1. **The black line is level, while the dashed and dash-dotted lines tilt.** They show the electronic force on an atom midway between two chains at 0.5 V, in a model with one orbital per atom. Moving the energy zero to $z$ turns the Hamiltonian $H$ into $H-zS$ and the energy-weighted density matrix $W$ into $W-zD$, where $S$ is the overlap and $D$ the density matrix. With $\partial$ the derivative along the atom's position, the two traces change by $\pm2z\,\mathrm{Tr}[D\,\partial S]$. Only their sum is a force.

2. **The dashed line meets the black one directly below the point where the teal one crosses zero.** With that energy as zero, $-2\,\mathrm{Tr}[D\,\partial H]$ alone would give the full force. Read the energy, then compare it with the grey region.

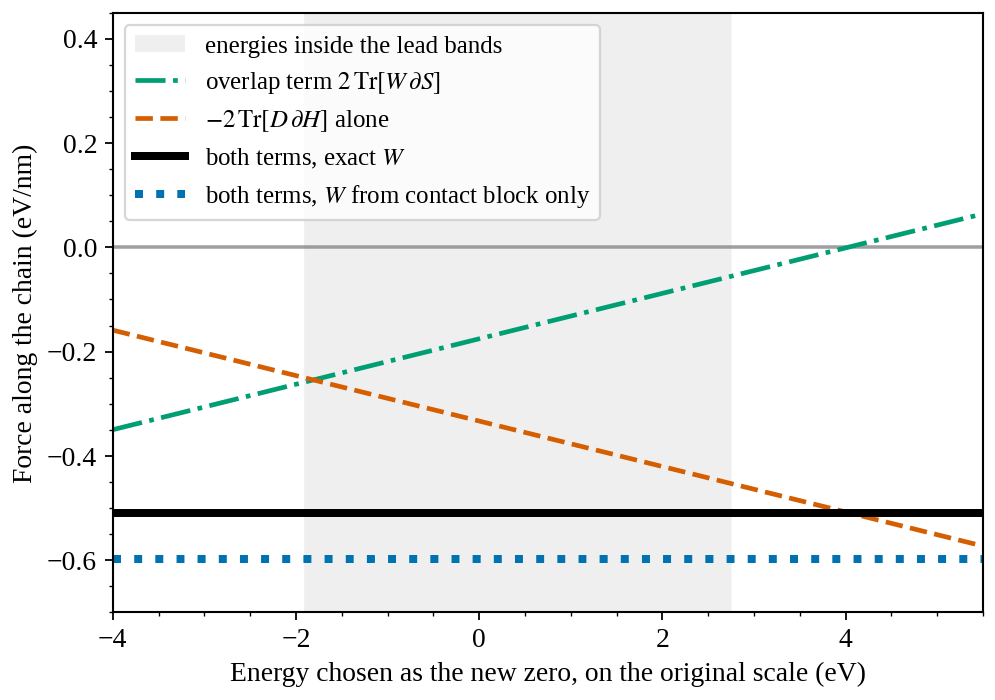

3. **The crossing lies outside the lead bands.** Resolve $D=\int\rho(E)\,dE$ and $W=\int E\,\rho(E)\,dE$, and let $w(E)=2\,\mathrm{Tr}[\rho(E)\,\partial S]$. The teal line vanishes at
$$z_0=\frac{\int E\,w\,dE}{\int w\,dE}.$$
All the occupied scattering states lie within the grey range, so a weight of one sign would put $z_0$ there too. Hence $w$ changes sign with energy. Since $\partial S$ is equal and opposite on the two bonds, $w$ compares their bond densities: the left is larger at some energies, the right at others.

4. **The blue dotted line is just as level, but lower.** Its $W$ is the Hermitian part of $S^{-1}HD$, multiplied out within the contact block alone. This too shifts by exactly $-zD$, so invariance cannot expose the error. Both totals share the same $D\,\partial H$ term, so the gap of about 0.09 eV/nm comes entirely from $W$: the truncated product lacks the paths through the leads.

5. **Both totals are negative, against the electron flow.** That direction belongs to the chosen central level, 0.30 eV; a level that makes the atom neutral at zero bias reverses the exact force.